Dear colleague,

A catalytic cycle has one turnover frequency but many free-energy levels. The seven problems below show which levels set the rate, and the last two apply the result to methanol dehydration at a zeolite acid site.

**Premises and conventions.** Each active site is in one of $N$ states (the intermediates), visited in the order $1,2,\dots,N$ and then 1 again. There is one path and no side branch. The sites do not interact, so the levels do not depend on coverage. Gas pressures and the temperature $T$ are held constant, and the site populations are steady.

$I_j$ is the molar Gibbs energy of intermediate $j$, and $T_i$ with an index is that of the transition state between intermediates $i$ and $i+1$. Every level includes the gas molecules not yet consumed and those already released, treated as ideal gases at their actual partial pressures. After one turnover the site is back in state 1, but reactants have become products, so

$$I_{N+1}=I_1+\Delta G_r ,\qquad \Delta G_r<0 .$$

I write $\nu=k_BT/h$ and $a=e^{\Delta G_r/RT}$, so $0<a<1$. The coverage $\theta_j$ is the fraction of sites in state $j$. The turnover frequency (TOF) is the net number of cycles per site and time.

## Problem 1: From levels to rate constants

*Write the forward and backward rate constants of step $i$ by transition-state theory with unit transmission coefficient. What does their product around the cycle obey?*

**Solution.** The forward step climbs from $I_i$ to $T_i$, and the backward step climbs from $I_{i+1}$ to the same $T_i$:

$$k_i=\nu\,e^{-(T_i-I_i)/RT},\qquad k_{-i}=\nu\,e^{-(T_i-I_{i+1})/RT}.$$

If step $i$ consumes a gas molecule, its chemical potential $\mu=\mu^\circ+RT\ln(p/p^\circ)$ is part of $I_i$. The factor $e^{\mu/RT}$ then makes $k_i$ proportional to $p$. Each $k_i$ is thus a pseudo-first-order constant with the pressure already inside.

In the ratio $k_i/k_{-i}=e^{(I_i-I_{i+1})/RT}$ the transition state cancels. In the product over all steps the intermediates cancel in pairs, except the first and the last:

$$\prod_{i=1}^{N}\frac{k_i}{k_{-i}}=e^{(I_1-I_{N+1})/RT}=e^{-\Delta G_r/RT}=\frac1a .$$

The levels therefore give a thermodynamically consistent set of constants.

## Problem 2: The steady state as a staircase

*In the steady state every step carries the same net rate $r$, which is the TOF. Express each coverage through $r$ and the levels.*

**Solution.** The net rate of step $i$ is $r=k_i\theta_i-k_{-i}\theta_{i+1}$, where $\theta_{N+1}=\theta_1$ because the site has returned to state 1. Define

$$x_j=\theta_j\,e^{I_j/RT},\qquad j=1,\dots,N+1 .$$

Inserting the rate constants gives $r=\nu e^{-T_i/RT}(x_i-x_{i+1})$, or

$$x_i-x_{i+1}=\frac r\nu\,e^{T_i/RT}.$$

Each transition state is one step down a staircase. The bottom is tied to the top, since $x_{N+1}=\theta_1e^{(I_1+\Delta G_r)/RT}=a\,x_1$. Adding all $N$ steps gives

$$(1-a)\,x_1=\frac r\nu\sum_{i=1}^N e^{T_i/RT}.$$

To reach $x_j$, start from the bottom, $x_{N+1}=a x_1$, and add the steps $i\ge j$:

$$x_j=\frac r\nu\left[\sum_{i\ge j}e^{T_i/RT}+\frac{a}{1-a}\sum_{i=1}^{N}e^{T_i/RT}\right].$$

For $i\ge j$ the two coefficients add to $1+a/(1-a)=1/(1-a)$. For $i<j$ the coefficient is $a/(1-a)$. Hence

$$\theta_j=\frac{r}{\nu(1-a)}\,e^{-I_j/RT}\left[\sum_{i\ge j}e^{T_i/RT}+a\sum_{i<j}e^{T_i/RT}\right].$$

## Problem 3: The TOF formula

*Use the conservation of sites to find $r$. Check the result on a cycle of two states.*

**Solution.** Absorb the factor $a=e^{\Delta G_r/RT}$ into the exponent by defining

$$\delta E_{ij}=\begin{cases}T_i-I_j, & i\ge j\quad(T_i\text{ follows }I_j),\\[2pt] T_i-I_j+\Delta G_r, & i<j\quad(T_i\text{ precedes }I_j).\end{cases}$$

Then $\theta_j=\dfrac{r}{\nu(1-a)}\sum_i e^{\delta E_{ij}/RT}$, and $\sum_j\theta_j=1$ yields

$$\boxed{\;\mathrm{TOF}=\frac{k_BT}{h}\,\frac{1-e^{\Delta G_r/RT}}{M},\qquad M=\sum_{i=1}^{N}\sum_{j=1}^{N}e^{\delta E_{ij}/RT}\;}$$

The case $i<j$ has a simple reading. A site in state $j$ meets transition state $i$ in the next turnover, where every level lies $\Delta G_r$ further along. So $\delta E_{ij}$ is the climb from $I_j$ *forward* to the next copy of $T_i$.

For $N=2$ the four terms, each divided by $\nu$, are $1/k_1$, $1/k_2$, $k_{-1}/(k_1k_2)$ and $k_{-2}/(k_1k_2)$, while $a=k_{-1}k_{-2}/(k_1k_2)$. The formula becomes

$$\mathrm{TOF}=\frac{k_1k_2-k_{-1}k_{-2}}{k_1+k_2+k_{-1}+k_{-2}} .$$

The direct route agrees. State 1 is left with the total constant $k_1+k_{-2}$ and state 2 with $k_2+k_{-1}$, so $\theta_1$ and $\theta_2$ are in the ratio $(k_2+k_{-1}):(k_1+k_{-2})$. With these coverages, $k_1\theta_1-k_{-1}\theta_2$ is the same fraction.

## Problem 4: The energetic span

*Let $\delta E$ be the largest of the $\delta E_{ij}$. How closely does it fix the TOF?*

**Solution.** $M$ has $N^2$ positive terms, none above $e^{\delta E/RT}$, so

$$e^{\delta E/RT}\le M\le N^2e^{\delta E/RT}.$$

The TOF is therefore enclosed:

$$\frac{1-a}{N^2}\;\nu e^{-\delta E/RT}\;\le\;\mathrm{TOF}\;\le\;(1-a)\,\nu e^{-\delta E/RT}.$$

If one term dominates $M$ and $a\ll1$, this reduces to the energetic span formula

$$\mathrm{TOF}\approx\frac{k_BT}{h}\,e^{-\delta E/RT}.$$

The pair $(T_i,I_j)$ with the largest $\delta E_{ij}$ consists of the TOF-determining transition state and the TOF-determining intermediate. The two need not be neighbours.

You can also read the enclosure backwards. Convert a measured TOF into an apparent span $\Delta=RT\ln(\nu/\mathrm{TOF})$. Then

$$\delta E\;\le\;\Delta\;\le\;\delta E+RT\ln\frac{N^2}{1-a}.$$

## Problem 5: Which levels control the rate?

*Define the controls at constant $T$ and $\Delta G_r$, with all other levels fixed, as*

$$X_{T_i}=-RT\,\frac{\partial\ln\mathrm{TOF}}{\partial T_i},\qquad X_{I_j}=+RT\,\frac{\partial\ln\mathrm{TOF}}{\partial I_j}.$$

*Evaluate them. By what factor does the TOF rise if one transition state is lowered by a finite amount $\varepsilon$?*

**Solution.** The signs are chosen so that both controls are positive: raising a transition state slows the cycle, and raising an intermediate speeds it up. With $\Delta G_r$ fixed, the levels enter through $M$. $T_i$ appears in row $i$ of the array $e^{\delta E_{ij}/RT}$, and $I_j$ in column $j$ with a minus sign. With the weights $w_{ij}=e^{\delta E_{ij}/RT}/M$,

$$X_{T_i}=\sum_j w_{ij},\qquad X_{I_j}=\sum_i w_{ij}.$$

The weights add to one, hence

$$\sum_iX_{T_i}=1,\qquad \sum_jX_{I_j}=1 .$$

Comparison with Problem 3 shows more: the column sum is the coverage, $X_{I_j}=\theta_j$. Within these premises, measuring how the sites are occupied measures the control of the intermediates.

For the finite change, row $i$ is multiplied by $e^{-\varepsilon/RT}$ and the other rows stay. So $M$ becomes $M\,[1-X_{T_i}(1-e^{-\varepsilon/RT})]$, and

$$\frac{\mathrm{TOF}'}{\mathrm{TOF}}=\frac{1}{1-X_{T_i}\left(1-e^{-\varepsilon/RT}\right)}<\frac1{1-X_{T_i}} .$$

The bound on the right is set by the rows you have not touched.

## Problem 6: Methanol dehydration at an acid site

*The reaction is $2\,\mathrm{CH_3OH}\to\mathrm{CH_3OCH_3}+\mathrm{H_2O}$. Write HZ for the acid site and take this four-step model cycle:*

1. $\mathrm{HZ}+\mathrm{CH_3OH}\to\mathrm{HZ{\cdot}CH_3OH}$
2. $\mathrm{HZ{\cdot}CH_3OH}\to\mathrm{CH_3Z}+\mathrm{H_2O}$
3. $\mathrm{CH_3Z}+\mathrm{CH_3OH}\to\mathrm{HZ{\cdot}CH_3OCH_3}$
4. $\mathrm{HZ{\cdot}CH_3OCH_3}\to\mathrm{HZ}+\mathrm{CH_3OCH_3}$

*The temperature is 450 K. The mechanism, the levels in the table and $\Delta G_r=$ −20 kJ/mol are assumed, for one fixed set of gas pressures. Find the span, the TOF and the controls.*

| $i$ | Site in state $i$ | $I_i$ (kJ/mol) | $T_i$ (kJ/mol) |
|---|---|---|---|
| 1 | HZ | 0 | 30 |
| 2 | HZ·CH₃OH | −25 | 95 |
| 3 | CH₃Z | 5 | 92 |
| 4 | HZ·CH₃OCH₃ | −40 | 10 |

**Solution.** The highest transition state is $T_2$ and the lowest intermediate is $I_4$. Their plain difference is 135 kJ/mol, but $T_2$ precedes $I_4$, so $\Delta G_r$ must be added:

$$\delta E_{24}=T_2-I_4+\Delta G_r ,$$

which is 115 kJ/mol. The pair $(T_2,I_2)$ needs no such term and gives 120 kJ/mol. This is the largest of the sixteen values, so it is the span. The determining intermediate is adsorbed methanol, although adsorbed dimethyl ether lies lower on the diagram.

With $k_BT/h=$ 9.38 × 10¹² s⁻¹, the largest term alone gives a TOF of 0.110 s⁻¹. The full double sum gives 0.0600 s⁻¹. Solving the four flux equations of Problem 2 together with $\sum_j\theta_j=1$ as a linear system gives 0.0600 s⁻¹.

Read backwards as in Problem 4, this TOF corresponds to an apparent span $\Delta$ of 122.3 kJ/mol, which lies above $\delta E$ as the enclosure requires.

The row and column sums are:

| $i$ | $X_{T_i}$ | $X_{I_i}=\theta_i$ |
|---|---|---|
| 1 | 4.19 × 10⁻⁹ | 9.92 × 10⁻⁴ |
| 2 | 0.690 | 0.791 |
| 3 | 0.310 | 8.15 × 10⁻⁵ |
| 4 | 4.17 × 10⁻⁹ | 0.208 |

More than 99 percent of the transition-state control is shared by $T_2$ and $T_3$, the formation of the methylated site and its reaction with methanol. More than 99 percent of the sites hold adsorbed methanol or adsorbed dimethyl ether.

Suppose a change of the framework lowered $T_2$ alone by an assumed 5 kJ/mol. The TOF would rise by a factor of 2.04. The bound $1/(1-X_{T_2})$ is 3.23: beyond it, $T_3$ and the other rows stand in the way.

As $T_2$ is lowered, the TOF first rises steeply and then levels off once $T_2$ lies well below $T_3$. The figure shows the TOF against $T_2$ from the full double sum and from the energetic span formula, with the temperature held at 450 K and $\Delta G_r$ and all other levels as in the table. The span formula has a kink at $T_2=T_3=$ 92 kJ/mol, where the determining transition state changes, while the full sum passes smoothly below it.

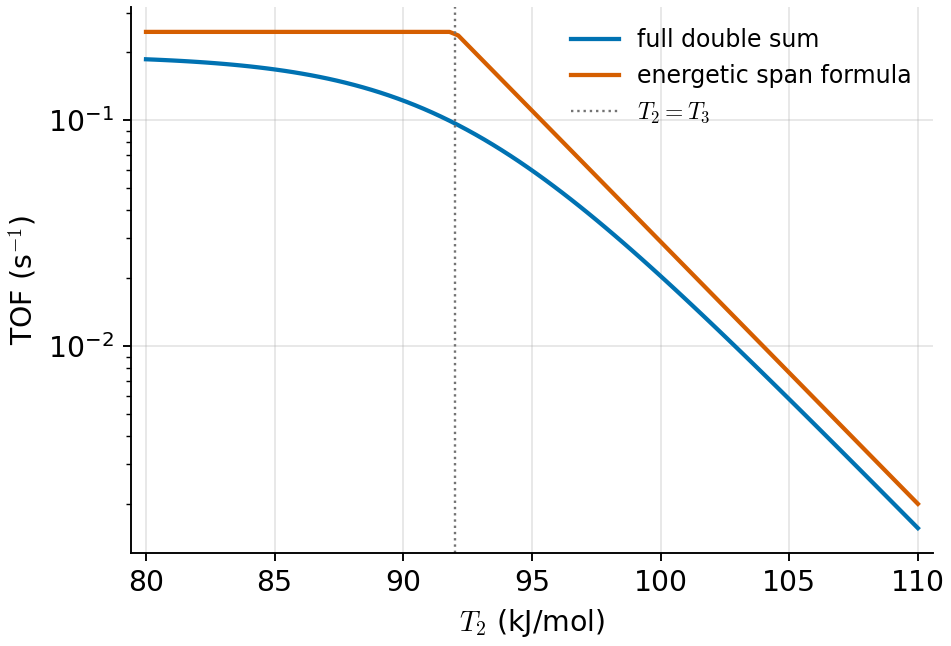

## Problem 7: The reaction order in methanol

*Keep the model of Problem 6 and vary the methanol pressure $p$ at constant pressures of water and dimethyl ether. What is the order $n=\partial\ln\mathrm{TOF}/\partial\ln p$?*

**Solution.** If $p$ is multiplied by $\lambda$, the chemical potential of gaseous methanol rises by $RT\ln\lambda$. A level that still contains $m$ gaseous methanol molecules rises by $mRT\ln\lambda$. Counting along the cycle,

$$m(I_1,\dots,I_4)=(2,1,1,0),\qquad m(T_1,\dots,T_4)=(1,1,0,0).$$

A full turnover consumes two molecules, so $\Delta G_r$ changes by $-2RT\ln\lambda$. Therefore $\delta E_{ij}$ changes by $-s_{ij}RT\ln\lambda$, with

$$s_{ij}=\begin{cases}m(I_j)-m(T_i), & i\ge j,\\ m(I_j)-m(T_i)+2, & i<j.\end{cases}$$

This integer is the number of methanol molecules taken from the gas on the way from $I_j$ forward to the next $T_i$. Differentiating the logarithm of the TOF formula, with $a\propto\lambda^{-2}$ in the numerator, gives

$$n=\frac{2a}{1-a}+\sum_{i,j}w_{ij}\,s_{ij}.$$

Four pairs carry more than 99 percent of the weight:

| Pair | $w_{ij}$ | $s_{ij}$ |
|---|---|---|
| $T_2,\ I_2$ | 0.546 | 0 |
| $T_3,\ I_2$ | 0.245 | 1 |
| $T_2,\ I_4$ | 0.144 | 1 |
| $T_3,\ I_4$ | 0.0644 | 2 |

The first term of $n$, which comes from the reverse reaction, is 0.00959. With all sixteen pairs included, the order is $n=$ 0.528.

The determining pair alone would give order zero in the sum, because adsorbed methanol reaches $T_2$ without taking up another molecule. The fractional order of the model arises from the competing pairs: it is their weighted mean uptake of methanol, plus the contribution of the reverse reaction.